Dear colleague,

When a particle track leaves a charge $Q_0$ of electrons and an equal charge of holes in a fully depleted silicon-on-insulator transistor at high drain bias, the drain collects
\begin{equation}
Q_D=Q_0\,\frac{1+B}{1-B(M-1)},\qquad B(M-1)<1 .
\label{result}
\end{equation}
Here $B$ is the bipolar gain of the floating body, $M$ is the multiplication factor at the drain, and the primary carriers are taken to be unmultiplied. I derive this for you twice, first by counting carriers generation by generation and then by solving the time-dependent transport equations, and afterwards set out the premises of each route.

\section*{The device and the symbols}

Take an n-channel transistor with the source grounded, the drain at a fixed positive voltage and the gate holding the channel off. The film lies between the gate oxide and the buried oxide, both treated as perfect insulators, and has no body contact. Between source and drain it consists of the body and, next to the drain, a high-field region. No current flows before the strike. The elementary charge is $q>0$, collected charges are magnitudes, and the drain current is positive when electrons pass from the film into the drain.

The track supplies $N_0=Q_0/q$ pairs, which the field separates without further ionisation. The electrons go to the drain. The holes, which are the majority carriers of the base in this n--p--n structure, are left in the body, since the drain field repels them and the oxides confine them. Their positive charge lowers the barrier that holds back the source electrons, and electrons flow until the holes have been removed by recombination. Source, body and drain thus act as emitter, base and collector.

I define $B>0$ as the mean number of source electrons that reach the entrance of the high-field region per hole removed from the body. I define $M\ge1$ as the mean number of electrons delivered to the drain per electron entering that region. Each entering electron therefore gives rise to $M-1$ new pairs on average, counting all ionisations by its descendants inside the region, and the holes of these pairs go to the body. The abbreviations
\begin{equation}
g=B(M-1),\qquad G=\frac{Q_D}{Q_0}
\label{defs}
\end{equation}
denote the loop gain and the charge gain.

\section*{First route: counting generations}

Call the holes left by the track generation zero. Let $h_k$ be the number of holes in generation $k$, so that $h_0=N_0$, and let $e_k$ be the number of source electrons that these holes admit to the high-field region before they are removed. The holes which those electrons create by impact ionisation form generation $k+1$. The counts are random, and angle brackets denote means over repeated strikes with the same $N_0$.

The premise of this route is that the same two numbers $B$ and $M$ govern each generation, whatever its size. In terms of conditional means,
\begin{equation}
\langle e_k\mid h_k\rangle=B\,h_k,\qquad
\langle h_{k+1}\mid e_k\rangle=(M-1)\,e_k .
\label{cond}
\end{equation}
Averaging over the conditions, by the law of total expectation, gives $\langle e_k\rangle=B\langle h_k\rangle$ and $\langle h_{k+1}\rangle=g\langle h_k\rangle$. By induction,
\begin{equation}
\langle h_k\rangle=N_0\,g^k,\qquad \langle e_k\rangle=B N_0\,g^k .
\label{gen}
\end{equation}

Now count at the drain. It receives the $N_0$ primary electrons once. From generation $k$ it receives the $e_k$ source electrons and one further electron for each new hole, that is, $e_k+h_{k+1}$ electrons, with mean $MBN_0g^k$. The number collected from the track and the first $K$ generations therefore has the mean
\begin{equation}
\langle N_D^{(K)}\rangle=N_0+MBN_0\sum_{k=0}^{K-1}g^k
=N_0\left[1+MB\,\frac{1-g^K}{1-g}\right],
\label{partial}
\end{equation}
where the last form requires $g\ne1$. All the counts are non-negative, so the monotone convergence theorem allows the mean of the complete count $N_D$ to be taken as the limit $K\to\infty$. For $g<1$ the power $g^K$ tends to zero, and
\begin{equation}
Q_D=q\langle N_D\rangle=Q_0\left[1+\frac{MB}{1-B(M-1)}\right].
\label{split}
\end{equation}
Over the common denominator the numerator is $1-B(M-1)+MB=1+B$, which proves \eqref{result}. In \eqref{split} the first term is the primary charge, and the second is the charge that comes from the source together with its multiplication.

The numerator $1+B$ has a direct meaning at the source. The source supplies the electrons that get through, and in addition one electron for each hole that recombines. Its total is $\sum_k(e_k+h_k)$. Because $h_0=N_0$, this is the drain total $N_0+\sum_k(e_k+h_{k+1})$ with the terms regrouped, so charge is conserved. The mean number of holes that pass through the body is
\begin{equation}
H=\sum_{k=0}^{\infty}\langle h_k\rangle=\frac{N_0}{1-g},
\label{holes}
\end{equation}
and $Q_D=q(1+B)H$. The denominator of \eqref{result} thus counts how the feedback enlarges the supply of holes, and the numerator counts the electrons drawn from the source for each of them.

At $g=1$ each generation replaces itself on average, and the sum in \eqref{partial} gives $N_0(1+MBK)$, which grows without bound. For $g>1$ it grows geometrically. The mean collected charge is therefore finite below the threshold
\begin{equation}
M_c=1+\frac1B
\label{threshold}
\end{equation}
and infinite at and above it.

\section*{Second route: transport in the body}

This route uses neither generations nor a prescribed $B$. Let the body occupy $0<x<L$, with the source at $x=0$ and the entrance of the high-field region at $x=L$. Represent the fully depleted body as undoped and empty of carriers before the strike. Afterwards take it to be quasi-neutral, so that electrons and holes have the same number $n(x,t)$ per unit length. The carriers are non-degenerate, have constant diffusion coefficients $D_n$ and $D_p$, and recombine in pairs at the rate $n/\tau$ with a constant lifetime $\tau$.

Let $F_n$ and $F_p$ be the numbers of electrons and holes crossing a section per unit time towards the drain. With the Einstein relation at temperature $T$ and the field $E$ along $x$, the drift--diffusion laws are
\begin{equation}
F_n=-D_n\left(\frac{\partial n}{\partial x}+\frac{qE}{k_BT}\,n\right),\qquad
F_p=-D_p\left(\frac{\partial n}{\partial x}-\frac{qE}{k_BT}\,n\right),
\label{dd}
\end{equation}
and the continuity equations are
\begin{equation}
\frac{\partial n}{\partial t}+\frac n\tau
=-\frac{\partial F_n}{\partial x}=-\frac{\partial F_p}{\partial x}.
\label{cont}
\end{equation}
It follows that $J(t)=F_n-F_p$ is independent of $x$. The field drops out of the combination $F_n/D_n+F_p/D_p=-2\,\partial n/\partial x$. Solving these two relations for the fluxes gives
\begin{equation}
F_n=-D\frac{\partial n}{\partial x}+\frac{bJ}{1+b},\qquad
F_p=-D\frac{\partial n}{\partial x}-\frac{J}{1+b},
\label{flux}
\end{equation}
where $b=D_n/D_p$ and $D=2D_n/(1+b)$ is the ambipolar diffusion coefficient. Inserting either flux in \eqref{cont} yields
\begin{equation}
\frac{\partial n}{\partial t}=D\frac{\partial^2n}{\partial x^2}-\frac n\tau .
\label{amb}
\end{equation}

Three boundary conditions are needed, two for this equation and one for the unknown $J$. I take the source to supply electrons freely and to block holes, and the high-field region to hold the density at its entrance at zero. The track crosses that region at $t=0$, and carriers traverse it without delay, so the primary holes and the holes from impact ionisation both enter the body at $x=L$:
\begin{equation}
F_p(0,t)=0,\qquad n(L,t)=0,
\label{bc}
\end{equation}
\begin{equation}
-F_p(L,t)=N_0\,\delta(t)+(M-1)F_n(L,t).
\label{bcdrain}
\end{equation}
The drain receives electrons at the rate $N_0\delta(t)+MF_n(L,t)$. By \eqref{bcdrain} this equals $F_n(L,t)-F_p(L,t)$, so the drain current is $I(t)=qJ(t)$.

Denote the Laplace transform by a hat, with the variable $s$ and with the impulse at $t=0$ included in the integral. Since the body starts empty, \eqref{amb} becomes
\begin{equation}
\frac{\partial^2\hat n}{\partial x^2}=\frac{w^2}{L^2}\,\hat n,\qquad
w=u\sqrt{1+s\tau},\qquad u=\frac{L}{\sqrt{D\tau}} .
\label{lap}
\end{equation}
The solution that vanishes at $x=L$ is proportional to $\sinh[w(1-x/L)]$. The condition at the source reads $-D\,\partial\hat n/\partial x=\hat J/(1+b)$ and fixes the amplitude:
\begin{equation}
\hat n(x,s)=\frac{\hat J L}{(1+b)D}\,\frac{\sinh[w(1-x/L)]}{w\cosh w}.
\label{profile}
\end{equation}
From \eqref{flux}, the fluxes at the drain end are then
\begin{equation}
\hat F_n(L,s)=\hat J\,\frac{b+\mathrm{sech}\,w}{1+b},\qquad
-\hat F_p(L,s)=\hat J\,\frac{1-\mathrm{sech}\,w}{1+b}.
\label{ends}
\end{equation}
Substitution in \eqref{bcdrain} leaves one linear equation for $\hat J$, whose solution gives the transform of the drain current,
\begin{equation}
\hat I(s)=\frac{(1+b)\,Q_0}{1-\mathrm{sech}\,w-(M-1)(b+\mathrm{sech}\,w)}
=\frac{(1+b)\,Q_0}{c-M\,\mathrm{sech}\,w},
\label{current}
\end{equation}
with $c=1-b(M-1)$. I restrict the bias to $c>0$.

The collected charge is $\hat I(0)$ provided that the current decays, so the singularities must be located first. The function \eqref{current} is even in $w$ and has no branch cut in $s$. For $M>1$ its poles lie at $w=\pm(w_0+2\pi i k)$, with integer $k$ and
\begin{equation}
\cosh w_0=\frac Mc,\qquad w_0>0 .
\label{w0}
\end{equation}
By \eqref{lap} the corresponding values $s_k$ satisfy
\begin{equation}
s_0=\frac1\tau\left(\frac{w_0^2}{u^2}-1\right),\qquad
\mathrm{Re}\,s_k=s_0-\frac{4\pi^2k^2D}{L^2}.
\label{poles}
\end{equation}
The rightmost pole is thus the real one, $s_0$. Far up or down a vertical line in the $s$ plane, $\hat I$ tends to the constant $(1+b)Q_0/c$, which represents an impulse at $t=0$. The remainder falls faster than any power of $s$, so the inversion contour can be moved to the left past $s_0$. With $dw/ds=L^2/(2Dw)$, the residue there gives the current at long times,
\begin{equation}
I(t)\simeq I_0\,e^{s_0t},\qquad
I_0=\frac{2(1+b)\,Q_0D}{cL^2}\,\frac{w_0}{\tanh w_0}>0 .
\label{tail}
\end{equation}
The case $M=1$ is the limit $w_0\to0$, in which $s_0=-1/\tau$. The collected charge is finite for $w_0<u$, and it is then given by \eqref{current} with $w=u$.

It remains to find $B$ from its definition. The number of electrons that reach the high-field region is $\hat F_n(L,0)$. The number of holes removed is the recombination rate integrated over the body and over time, which by \eqref{profile} is
\begin{equation}
H=\frac1\tau\int_0^L\hat n(x,0)\,dx=\hat J(0)\,\frac{1-\mathrm{sech}\,u}{1+b}.
\label{recomb}
\end{equation}
In the ratio of the two, $\hat J(0)$ cancels, and with it all dependence on $M$ and $Q_0$:
\begin{equation}
B=\frac{b+\mathrm{sech}\,u}{1-\mathrm{sech}\,u},\qquad
1+B=\frac{1+b}{1-\mathrm{sech}\,u}.
\label{gain}
\end{equation}
For a short body, $u\to0$, this approaches $2(1+b)/u^2=4D_n\tau/L^2$. Now set $w=u$ in the first form of \eqref{current} and divide numerator and denominator by $1-\mathrm{sech}\,u$. The numerator becomes $Q_0(1+B)$ and the denominator becomes $1-B(M-1)$, which is \eqref{result} again.

The condition of decay also agrees with the first route. Equations \eqref{w0} and \eqref{gain} give
\begin{equation}
1-g=\frac{c-M\,\mathrm{sech}\,u}{1-\mathrm{sech}\,u}
=M\,\frac{\mathrm{sech}\,w_0-\mathrm{sech}\,u}{1-\mathrm{sech}\,u}.
\label{sign}
\end{equation}
Since the hyperbolic secant decreases for positive arguments, $w_0<u$ is equivalent to $g<1$. At $g=1$ the pole $s_0$ reaches the origin and the current tends to the constant $I_0$; for $g>1$ it grows exponentially. Finally, \eqref{gain} shows that $B>b$, so the restriction $c>0$ admits the whole range $g\le1$.

\section*{The gain in a model device}

For a numerical case I assume a model body with $L=200$ nm, $D_n=5$ cm$^2$/s, $D_p=2.5$ cm$^2$/s and $\tau=0.2$ ns. These assumed parameters give $u=0.775$, $B=11.5$ and $M_c=1.087$. The table lists the model's loop gain, charge gain and decay time $t_d=-1/s_0$ for chosen values of $M$.

\begin{center}
\begin{tabular}{cccc}
$M$ & $g$ & $G$ & $t_d$ (ns)\\
\hline
1 & 0 & 12.5 & 0.2\\
1.02 & 0.230 & 16.3 & 0.252\\
1.04 & 0.461 & 23.2 & 0.348\\
1.06 & 0.691 & 40.5 & 0.588\\
1.08 & 0.921 & 159 & 2.23
\end{tabular}
\end{center}

In the last row, a multiplication of 1.08 raises the collected charge by a factor of 12.7 over its value without impact ionisation, and lengthens the decay time by a factor of 11.1. Since $t_d$ diverges at $M_c$ together with $G$, the time over which you integrate the current has to grow as you approach the threshold.

The two curves rise almost together, slowly at first and then steeply as $M$ approaches $M_c=1.087$, with the decay time slightly below the charge gain. They show $G$ and $t_d$ of the model device, each divided by its value at $M=1$, on a logarithmic scale and with $B=11.5$ and $\tau=0.2$ ns held fixed.

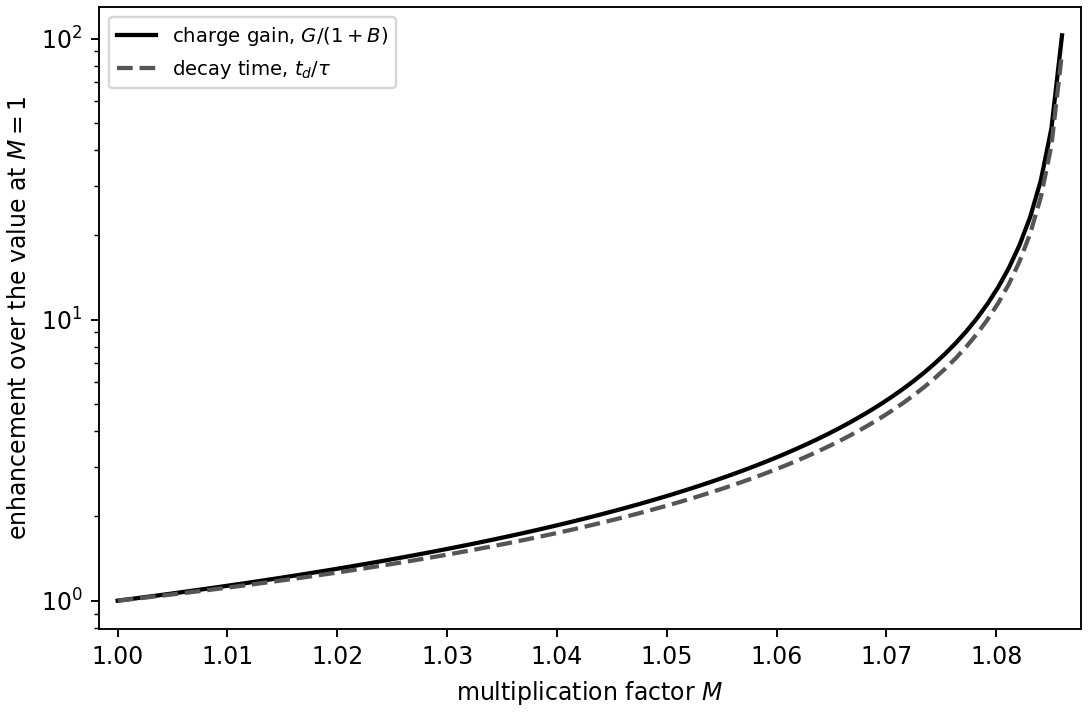

For comparison with your data, \eqref{result} can be rearranged as
\begin{equation}
\frac1G=1-\frac{B}{1+B}\,M .
\label{line}
\end{equation}
At fixed $B$ the reciprocal gain is a straight line in $M$, falling from $1/(1+B)$ at $M=1$ to zero at $M_c$. If you know $M$ and $Q_0$, the quantity $(1-1/G)/M$ must come out the same at each bias and each deposited charge for which $B$ is the same.

\section*{What each route assumes}

Both routes take the body to be floating, so that each hole is removed by recombination with an electron supplied by the source. Both hold $M$ constant during the event, independent of the current, at a fixed drain voltage. Both start from $N_0$ electrons in the drain and $N_0$ holes delivered to the body, with no ionisation by these primary carriers. If you replace this last premise by a mean multiplication $m$ of the primary pairs, the starting numbers become $mN_0$. Both routes are linear in the starting number, so \eqref{result} is then multiplied by $m$ and the threshold is unchanged. For primary electrons that cross the whole high-field region, $m=M$.

The counting route assumes in addition that each source electron can be assigned to one generation of holes, and that the conditional means \eqref{cond} hold with the same $B$ for every generation. It needs no geometry, no transport law and no lifetime, and the holes may recombine in the body or in the source. Because it works with means, it needs neither the distributions of the counts nor statistical independence of the carriers. It takes the value and the constancy of $B$ as premises. Its index $k$ records descent and carries no time, so this route yields the mean charge and the threshold but no waveform.

The transport route assumes continuous densities in a one-dimensional, undoped body of fixed length, non-degenerate carriers, constant diffusion coefficients and recombination of first order. It takes the body to be quasi-neutral at each instant and the high-field region to be crossed without delay; the impulse in the current at $t=0$ belongs to these two premises. It further assumes a source that blocks holes, zero density at the drain end, entry of all holes at that end, and $b(M-1)<1$. From these premises it derives what the counting route postulates, a gain $B$ that depends on neither $Q_0$ nor $M$, and it adds the time scale $t_d$.

In both routes the coefficients are independent of the amount of stored charge, which makes $Q_D$ proportional to $Q_0$. The divergence at $B(M-1)=1$ is a property of this linear response. In the first route it is the point at which a generation of holes replaces itself, and in the second it is the point at which the slowest mode of the body ceases to decay.